Mean position operator of the Dirac particle

1. Premises and conventions

The particle is free, has spin 1/2 and has mass m > 0. Units with ħ = c = 1 are used until the numerical illustration. A state is a four-component function ψ(p) of the momentum, and the scalar product of ψ and ψ′ is ∫ψ†ψ′ d³p. The momentum p acts by multiplication, and the Dirac coordinate is x = i∇, where ∇ has the components ∂ᵢ = ∂/∂pᵢ. For a matrix function F(p) it follows that

[xᵢ, F(p)] = i ∂ᵢF.  (1)

Operator identities are understood on smooth, rapidly decreasing functions. Operators evolve as O(t) = exp(iHt) O exp(−iHt), so that dO/dt = i[H, O], and an operator without a time argument is taken at t = 0. A repeated index is summed when it occurs in the symbol εᵢⱼₖ, and not otherwise.

In 2×2 blocks, β = diag(1, −1), Σ = diag(σ, σ) and α = ρΣ. Here σ denotes the Pauli matrices, and ρ has unit matrices in its off-diagonal blocks and zeros in its diagonal blocks. The matrices β and ρ have unit square, anticommute with each other and commute with Σ. Hence

βαᵢ = −αᵢβ,  αᵢαⱼ = ΣᵢΣⱼ = δᵢⱼ + i εᵢⱼₖ Σₖ.  (2)

The Hamiltonian is

H = α·p + βm.

By (2), H² = E², where E = √(p² + m²) is the positive root. Since E ≥ m > 0, the inverse H⁻¹ = H/E² exists. The sign of the energy is Λ = H/E, and Λ₊ = (1 + Λ)/2 projects on the states of positive energy. An operator is called even if it commutes with Λ and odd if it anticommutes with Λ.

2. Statement

The mean position operator is X = x + A, with

A = iβα/(2E) − iβ(α·p)p/[2E²(E + m)] − (Σ × p)/[2E(E + m)].  (3)

It has the following properties.

(a) X = U†xU, where U is the unitary Foldy–Wouthuysen operator (7) that brings H to the form βE.

(b) The components of X are self-adjoint, commute with each other and are canonically conjugate to p:

[Xᵢ, Xⱼ] = 0,  [Xᵢ, pⱼ] = i δᵢⱼ.  (4)

(c) X is even and moves uniformly, without Zitterbewegung:

dX/dt = pH⁻¹,  X(t) = X + pH⁻¹t.  (5)

(d) On the states of positive energy, X coincides with the Newton–Wigner position operator for spin 1/2, which is defined by the localisation conditions of section 7.

(e) Each component of X − x is a bounded operator of norm 1/(2m), or ħ/(2mc) in ordinary units. For |p| ≪ m,

X = x + iβα/(2m) − (Σ × p)/(4m²) + O(p²/m³).  (6)

3. The transformation that separates the signs of the energy

Put K = βα·p. The relations (2) give K† = (α·p)β = −K and K² = −(α·p)² = −p². Define

U = (E + m + K)/N,  N = √[2E(E + m)].  (7)

The adjoint is U† = (E + m − K)/N, and therefore

UU† = U†U = [(E + m)² + p²]/N² = (2E² + 2Em)/N² = 1.

Thus U is unitary. Because m > 0, its entries are smooth functions of p with bounded derivatives, so U and U† map smooth, rapidly decreasing functions to functions of the same kind.

Since βH = m + K, the operator can also be written U = (E + βH)/N. Multiplying by H from the right and using H² = E² and β² = 1 gives

UH = (EH + βE²)/N = βE(βH + E)/N = βE U.

Hence

UHU† = βE,  UΛU† = β.  (8)

The description of a state by φ = Uψ is called the Foldy–Wouthuysen representation. By (8), a state of positive energy has vanishing lower components in this representation, and an operator is even or odd according to whether its transform commutes or anticommutes with β.

4. Proof of (a)

By (1), xᵢU = Uxᵢ + i ∂ᵢU, so that

U†xᵢU = xᵢ + i U†∂ᵢU.  (9)

It remains to show that the last term equals Aᵢ. Write U = a + bK with the scalar functions a = (E + m)/N and b = 1/N. They satisfy

a² + b²p² = 1,  ab = 1/(2E),  b² = 1/[2E(E + m)],  a/b = E + m.  (10)

With ∂ᵢK = βαᵢ, the product to be evaluated is

U†∂ᵢU = (a − bK)(∂ᵢa + K ∂ᵢb + bβαᵢ).

Multiplying out and using K² = −p² gives

U†∂ᵢU = a ∂ᵢa + p²b ∂ᵢb + (a ∂ᵢb − b ∂ᵢa)K + ab βαᵢ − b²Kβαᵢ.

The matrix product in the last term follows from (2):

Kβαᵢ = −(α·p)αᵢ = −pᵢ − i εⱼᵢₖ pⱼΣₖ = −pᵢ − i(Σ × p)ᵢ.

The terms proportional to the unit matrix now add up to

a ∂ᵢa + p²b ∂ᵢb + b²pᵢ = (1/2) ∂ᵢ(a² + b²p²) = 0,

where the first relation in (10) was used. The coefficient of K follows from the last relation in (10) and from ∂ᵢE = pᵢ/E:

a ∂ᵢb − b ∂ᵢa = −b² ∂ᵢ(a/b) = −b²pᵢ/E.

What remains is

U†∂ᵢU = ab βαᵢ − (b²pᵢ/E)K + ib²(Σ × p)ᵢ.

Multiplication by i and insertion of ab and b² from (10) give

i U†∂ᵢU = iβαᵢ/(2E) − iβ(α·p)pᵢ/[2E²(E + m)] − (Σ × p)ᵢ/[2E(E + m)].

This is the component Aᵢ of (3), and (9) becomes X = U†xU.

5. Proof of (b) and (c)

Each xᵢ is self-adjoint, and a unitary transformation preserves self-adjointness, so each Xᵢ is self-adjoint. The operator U is a function of p and commutes with p, which means that U†pU = p. A unitary transformation carries commutators into commutators, and so

[Xᵢ, Xⱼ] = U†[xᵢ, xⱼ]U = 0,

[Xᵢ, pⱼ] = U†[xᵢ, pⱼ]U = i δᵢⱼ.

These are the relations (4). Time evolution is unitary too, so they hold at equal times for every t.

The transform of X is UXU† = x, which contains no matrix and commutes with β. By (8), X commutes with Λ. It is therefore even and maps states of positive energy to states of positive energy.

The velocity follows from (8) and (1):

dXᵢ/dt = i[H, Xᵢ] = U† i[βE, xᵢ] U = U†β(∂ᵢE)U = (pᵢ/E)Λ = pᵢH⁻¹.

The operator pH⁻¹ commutes with H and is constant in time. Integration gives X(t) = X + pH⁻¹t, which completes (5). The velocity equals p/E on states of positive energy and −p/E on states of negative energy. The mean value of X is a linear function of time in every state in which it exists, including superpositions of both signs of the energy.

6. The Zitterbewegung of the Dirac coordinate

The oscillation that is absent from (5) can be located by transforming x. By (1),

UxU† = x + B,  Bᵢ = i U ∂ᵢU†.

The operator U† arises from U by the replacement α → −α, which leaves the relations (2) and the matrix Σ unchanged. The calculation of section 4 therefore gives B = Bᵒ + Bᵉ, with

Bᵒ = −iβα/(2E) + iβ(α·p)p/[2E²(E + m)],

Bᵉ = −(Σ × p)/[2E(E + m)].  (11)

The part Bᵒ anticommutes with β, and the part Bᵉ commutes with β. Define the mean spin S = U†(Σ/2)U and the operator Z = U†BᵒU. Transforming x + B back then yields

x = X − (S × p)/[E(E + m)] + Z.  (12)

Since Σ commutes with βE, the mean spin commutes with H, and the second term of (12) is conserved. Since Bᵒ anticommutes with βE, the operator Z anticommutes with H and is odd.

By (1), the velocity of the Dirac coordinate is i[H, x] = ∇H = α. Taking the commutator of (12) with H, and using (5) and HZ = −ZH, gives

α = pH⁻¹ − 2iZH.

Solving for Z yields

Z = (i/2)(α − pH⁻¹)H⁻¹.

The anticommutation also implies exp(iHt) Z = Z exp(−iHt). The time dependence of (12) is therefore

x(t) = X + pH⁻¹t − (S × p)/[E(E + m)] + Z exp(−2iHt).  (13)

The last term is the Zitterbewegung, an oscillation of angular frequency 2E at each momentum. Being odd, it connects states of opposite sign of the energy, and its mean value vanishes in a state of positive energy.

Removing this term from x leaves the even operator x − Z = U†(x + Bᵉ)U. By (1), the commutator of two of its components has the transform

[xᵢ + Bᵉᵢ, xⱼ + Bᵉⱼ] = i(∂ᵢBᵉⱼ − ∂ⱼBᵉᵢ) + [Bᵉᵢ, Bᵉⱼ].

At p = 0 the matrices Bᵉᵢ vanish, and ∂ᵢBᵉⱼ = −εᵢⱼₖΣₖ/(4m²). The right side then equals −iεᵢⱼₖΣₖ/(2m²), and for i ≠ j it is nonzero in a neighbourhood of p = 0 by continuity. Thus x − Z has the velocity pH⁻¹ but noncommuting components. Adding the conserved spin term (S × p)/[E(E + m)] keeps that velocity and produces X, whose components commute.

7. Proof of (d)

The Newton–Wigner operator is defined through states localised at a point, which are in turn defined by their behaviour under symmetry operations. These operations act on a Dirac state as follows.

Translation by y: ψ(p) → exp(−ip·y) ψ(p).

Rotation R by the angle ϑ about the unit vector n: ψ(p) → exp(−iϑ n·Σ/2) ψ(R⁻¹p).

Space inversion: ψ(p) → βψ(−p).

Time reversal, with a choice of phase: ψ(p) → Σ₂ψ(−p)*.

Each of them commutes with β, E and K. For translations this holds because they multiply by a scalar function, and for rotations because α·p is a scalar product of two vectors rotated together. Inversion and time reversal each reverse both α and p. All four therefore commute with U and act in the same way on φ = Uψ. On states of positive energy, φ reduces to its two upper components, Σ reduces to σ, and β reduces to 1.

Consider two generalised states of positive energy, and write their two-component functions as the columns of a 2×2 matrix (2π)^(−3/2) M(p). They are called localised at the origin at t = 0 if they meet the Newton–Wigner conditions, taken here in the following form.

(i) The states are orthogonal to their translates, with the normalisation that the matrix of scalar products with the states translated by y is δ³(y) times the unit matrix.

(ii) Under rotations they transform into each other as a spin-1/2 doublet.

(iii) Their linear span is invariant under space inversion and under time reversal.

(iv) They are regular, in the sense that M(p) is continuous for all p.

The Newton–Wigner operator is the operator on states of positive energy that has the translates by y of these states as eigenstates with eigenvalue y.

Condition (i) reads

(2π)⁻³ ∫ exp(−ip·y) M†M d³p = δ³(y).

By the uniqueness of the Fourier transform and by (iv), M†M = 1 at every p, so M(p) is unitary.

Condition (ii) reads D M(R⁻¹p) = M(p) D, with D = exp(−iϑ n·σ/2). For rotations about the direction of p ≠ 0, it says that M(p) commutes with σ·p. A 2×2 matrix with this property has the form

M(p) = f + h σ·p/|p|,

with complex scalars f and h. The remaining rotations then show that f and h are functions of |p|.

Invariance of the span under inversion means that M(−p) = M(p)C with a constant matrix C. At p = 0 the matrix M is invertible, so C = 1. Hence M is an even function of p, which requires h = 0, and unitarity gives |f| = 1.

Invariance of the span under time reversal means that f*σ₂ = fC′ with a constant matrix C′. The ratio f*/f = 1/f² is therefore independent of p. A continuous function of |p| with a constant nonzero square is constant. Thus f is a constant phase, which can be chosen as 1.

The states localised at y are consequently

φ(p) = (2π)^(−3/2) exp(−ip·y) χ,  (14)

where χ is either of two orthonormal constant spinors. By Fourier's theorem they form a complete set among the two-component functions. They satisfy xφ = i∇φ = yφ, so the Newton–Wigner operator is x in the Foldy–Wouthuysen representation. In the Dirac representation it is U†xU = X, restricted to positive energy, which proves (d).

This restriction has a closed form in terms of Λ₊. Let P = (1 + β)/2 and κ = √[E/(E + m)]. From Pβ = P and U = (E + βH)/N it follows that

PU = P(E + H)/N = √2 κPΛ₊.

By (8), Λ₊ = U†PU, and so XΛ₊ = U†xPU = (PU)†x(PU). The Newton–Wigner operator is therefore

XΛ₊ = Λ₊ κ(1 + β) x κΛ₊,  (15)

where x acts on everything to its right.

8. Proof of (e)

Let eᵢ be the unit vector along axis i. One component of (3) can be written

Aᵢ = iβα·u − Σ·w,

with the ordinary vectors

u = {eᵢ − p pᵢ/[E(E + m)]}/(2E),  w = (p × eᵢ)/[2E(E + m)].

By (2), (iβα·u)² = u² and (Σ·w)² = w². The anticommutator of iβα·u with Σ·w is 2iβρ(u·w). It vanishes because w is perpendicular to both eᵢ and p. Thus Aᵢ² is u² + w² times the unit matrix. With p² = (E − m)(E + m), the two squares are

u² = (1 − pᵢ²/E²)/(4E²),  w² = (p² − pᵢ²)/[4E²(E + m)²].

Let θ be the angle between p and axis i. Using 1 − p²/E² = m²/E² and 1 + p²/(E + m)² = 2E/(E + m), one obtains

Aᵢ² = d∥² cos²θ + d⊥² sin²θ,  (16)

d∥ = m/(2E²),  d⊥ = 1/√[2E(E + m)].  (17)

The matrix Aᵢ is Hermitian and traceless. Its eigenvalues are therefore ±d∥ for an axis along p and ±d⊥ for an axis perpendicular to p. Both lengths decrease as E grows, and both equal 1/(2m) at p = 0. The norm of a multiplication operator is the supremum over p of its matrix norm, so the norm of Aᵢ is 1/(2m).

For |p| ≪ m one has E = m + O(p²/m). The first term of (3) is then iβα/(2m) + O(p²/m³), the second is O(p²/m³), and the third is −(Σ × p)/(4m²) + O(|p|³/m⁴). This gives (6) and completes the proof of (e).

9. Mean values and variances at positive energy

Take a normalised state of positive energy whose Foldy–Wouthuysen function has the upper components g(p)χ, with g real, smooth and rapidly decreasing and χ a constant unit spinor. Let s = χ†σχ be its spin direction. In this representation x − X becomes B. The part Bᵒ connects upper with lower components and has zero mean value, so (11) gives

⟨x − X⟩ = ∫ g² (p × s)/[2E(E + m)] d³p.  (18)

The term of size 1/(2m) thus drops out of the mean displacement, but it contributes to the variance. The second moment of the Dirac coordinate is the squared norm of (xᵢ + Bᵢ)φ. The cross term in this norm is twice the real part of

∫ (−i ∂ᵢg) g χ†Bᵉᵢχ d³p,

with Σ replaced by σ in Bᵉ. The integral is purely imaginary, because g is real and Bᵉᵢ is Hermitian, so the cross term vanishes. Moreover ⟨Xᵢ⟩ = i∫g ∂ᵢg d³p = 0. Finally Bᵢ = −UAᵢU†, so that Bᵢ² = Aᵢ² by (16). At t = 0 the variances therefore obey

Var(xᵢ) − Var(Xᵢ) = ⟨Aᵢ²⟩ − ⟨Aᵢ⟩².

The right side is the variance of Aᵢ, which is nonnegative and at most the squared norm of Aᵢ. Hence

0 ≤ Var(xᵢ) − Var(Xᵢ) ≤ 1/(4m²).  (19)

10. Numerical illustration: a slow electron

Take a free electron of kinetic energy T = 5 eV, moving along axis 3 with its spin direction s along axis 1. In ordinary units E = mc² + T and pc = √[T(T + 2mc²)], with mc² = 511 keV. This gives p/(mc) = 0.00442, and by (5) the mean position moves with the speed pc²/E = 1.33 × 10⁶ m/s.

The leading correction in (6) is iβα ħ/(2mc). Each of its components has the eigenvalues ±ħ/(2mc), where

ħ/(2mc) = 193.1 fm.

At the given momentum, the eigenvalues of the full correction follow from (17):

d∥ = ħmc³/(2E²),  d⊥ = ħc/√[2E(E + mc²)].

They lie below ħ/(2mc) by the fractions 1.96 × 10⁻⁵ and 7.34 × 10⁻⁶, respectively. The Zitterbewegung term of x(t) in (13) has the angular frequency 2E/ħ = 1.55 × 10²¹ s⁻¹, while X(t) contains no oscillating term.

In the limit of a packet sharply concentrated at the given momentum, (18) gives a mean displacement along p × s, which is the positive direction of axis 2:

⟨x₂ − X₂⟩ = ħpc²/[2E(E + mc²)] = 0.427 fm.

This is a fraction 0.00221 of ħ/(2mc). In the same limit the root mean square of x₂ − X₂ is d⊥ = 193.1 fm, by (16).

How do these lengths change when the electron is faster? The figure shows d∥, d⊥ and the mean displacement ⟨x₂ − X₂⟩ of a sharply concentrated packet against T, with the momentum kept along axis 3 and the spin along axis 1. For T ≪ mc² both d∥ and d⊥ stay close to the bound ħ/(2mc) = 193.1 fm and the mean displacement is small; when T becomes comparable to mc², the mean displacement passes through a maximum and the other two lengths fall, d∥ faster than d⊥.

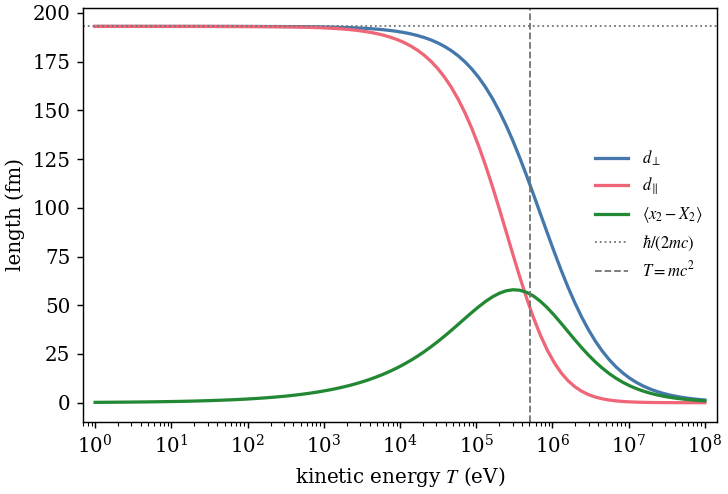

For a packet of the form used in section 9, with an assumed standard deviation of X₂ of 1 nm, (19) bounds the excess of Var(x₂) over Var(X₂) by [ħ/(2mc)]² = 3.73 × 10⁻⁸ nm². This is a fraction 3.73 × 10⁻⁸ of the variance of the mean position.